# Remark on the claimed accuracy for muonium

The manuscript concludes that the factor $1+3a^2/2$ gives the ground-state hyperfine interval of muonium, an electron bound to a positive muon, to the accuracy marked by the lower black diamond. The figure supports a useful but narrower statement. Its reference is the closed-form relativistic factor for a Dirac electron around a fixed point charge carrying a point magnetic dipole. The curves show how far each short formula departs from that factor as the coupling strength $a$ grows; in muonium, $a$ is the fine-structure constant, about 1/137.

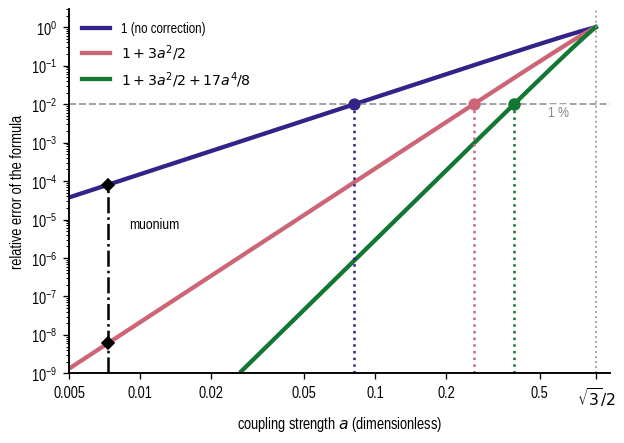

**What the figure establishes.** Within this model, the salmon curve stays below the 1 % line up to $a\approx0.26$. For a stricter tolerance, use its slope: between $a=0.01$ and $a=0.1$ the error climbs four decades, so it grows as $a^4$. Tightening the tolerance a hundredfold, to $10^{-4}$, therefore shrinks the range only by $\sqrt{10}$, to $a\approx0.08$. The dark blue dotted line stands at nearly this coupling. Where leaving out the correction costs 1 %, including its first term leaves an error of about one part in ten thousand.

Muonium lies well inside this range, and I agree that the next term, $17a^4/8$, is not needed there at the accuracy of the other factors.

**What does not follow.** An error in one factor is not the error of the interval. The muon is not a fixed centre, and its recoil beyond the reduced-mass correction has a known leading term of $-0.80$ MHz. Against a calculated interval of about 4465 MHz, that is a relative shift of $1.8\times10^{-4}$ in size. The dash-dotted muonium line ends at the upper diamond, at about $8\times10^{-5}$; the recoil shift would lie above that end. The omitted recoil thus outweighs the whole relativistic correction, not merely the part that the short formula misses.

**What would be needed.** To support the claim, the authors should supply:

1. The recoil term, and the radiative corrections that arise because the electron is bound (leading term $-0.43$ MHz).
2. A bound on the higher-order terms still missing. The lower diamond corresponds to roughly 30 Hz in the interval, so the bound must be of that size.
3. An electron-to-muon mass ratio of matching quality. The interval is nearly proportional to this ratio, and values obtained without hyperfine theory shift the result by a few kHz, about a hundred times too much.

Without these, I recommend that the conclusion read: "The factor $1+3a^2/2$ reproduces the point-dipole Dirac result within 1 % for $a$ up to about 0.26." The lower diamond can then stay, described as the truncation error of this factor.